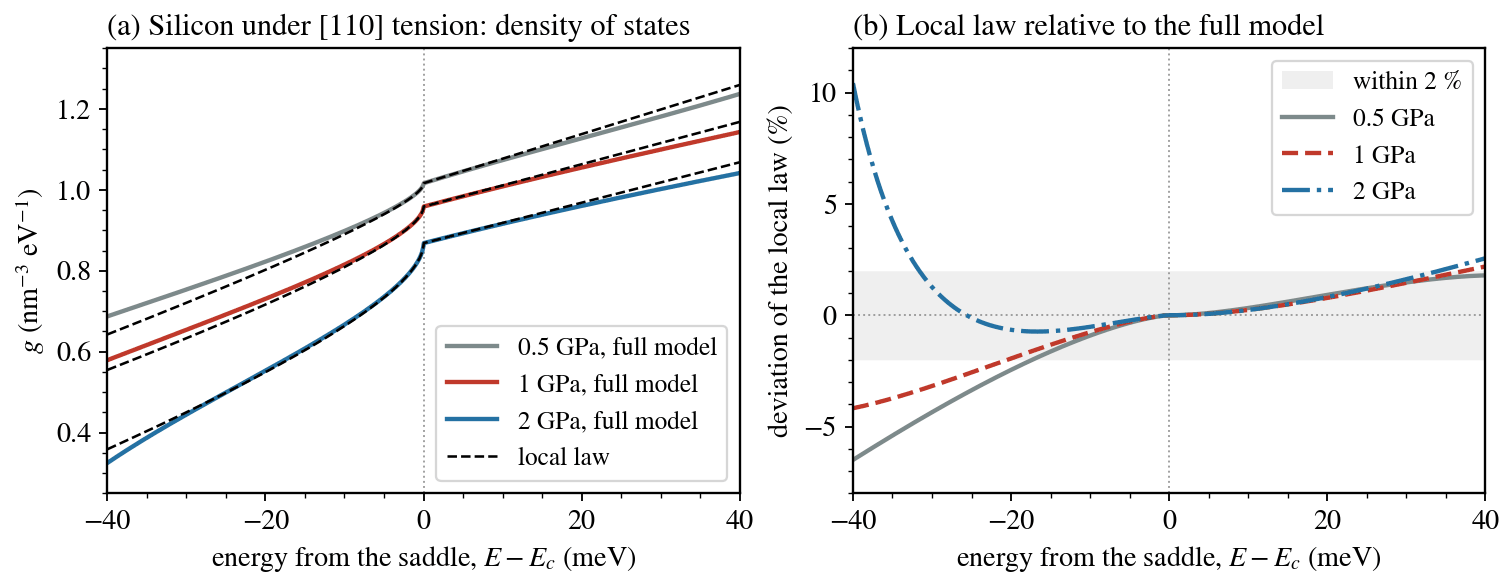

How far from a saddle point can the square-root law be trusted, and what can be extracted from it? Take the blue curve in panel (a), silicon at 2 GPa. It comes from a two-band model of the [001] valley pair, without broadening or the other four valleys.

With $\varepsilon=E-E_c$, the local law is

$$g\simeq g_c+s\,\varepsilon-A\sqrt{\max(0,-\varepsilon)} ,$$

where $g_c$ is the density at the saddle and $s$ the slope just above it. The coefficient $A$ holds the product of the three principal mass magnitudes, $\mu=m_1m_2m_3/m_0^3$:

$$A=\frac{1}{2\pi^2}\left(\frac{2m_0}{\hbar^2}\right)^{3/2}\!\sqrt{\mu}=6.81\sqrt{\mu}\ \ \text{nm}^{-3}\,\text{eV}^{-3/2}.$$

**Reading.** Points at equal distances $\Delta$ on either side of the saddle eliminate the slope:

$$A=\frac{2g_c-g(+\Delta)-g(-\Delta)}{\sqrt{\Delta}} .$$

At $\Delta=20$ meV I read 0.960 and 0.555 nm⁻³ eV⁻¹, with $g_c=0.870$, each to ±0.005. The numerator is $0.225\pm0.012$, since the error of $g_c$ counts twice. Dividing by $\sqrt{0.020}=0.141$ gives $A=1.59\pm0.09$ nm⁻³ eV⁻³ᐟ², and hence

$$\mu=0.055\pm0.006 .$$

**Widening the window.** Now use the two ends of the blue curve, at ±40 meV. The reading error of $A$ shrinks to ±0.06, but its value rises to about 1.88 and $\mu$ to 0.076. The shift is several times the reading error, so the formula itself is failing.

Panel (b) shows why. At ±20 meV the blue deviations have opposite signs and partly cancel in the sum, leaving $A$ only about 0.03 too high. At ±40 meV both are positive and add up to an excess of 0.30. Subtracting it brings 1.88 back to 1.58, in agreement with the narrow window.

The steep rise at the left of panel (b) has a physical origin. At 2 GPa the valley minimum lies only 53 meV below the saddle. The full density must vanish there, while the local law, built from data at the saddle, is still at about 0.25 nm⁻³ eV⁻¹.

**Range.** For the density itself, follow each curve in panel (b) to the edge of the grey band. At 2 GPa the law holds within 2 % from about −31 to +34 meV. For all three stresses together the window is about −17 to +34 meV, and the curve that sets its lower limit is not the one with the largest error at −40 meV.

For the mass product at 2 GPa, ±20 meV is a sound choice: the formula's bias in $A$ is about 2 %, below the 6 % reading error. At ±40 meV the bias is near 20 %, and more careful reading cannot remove it.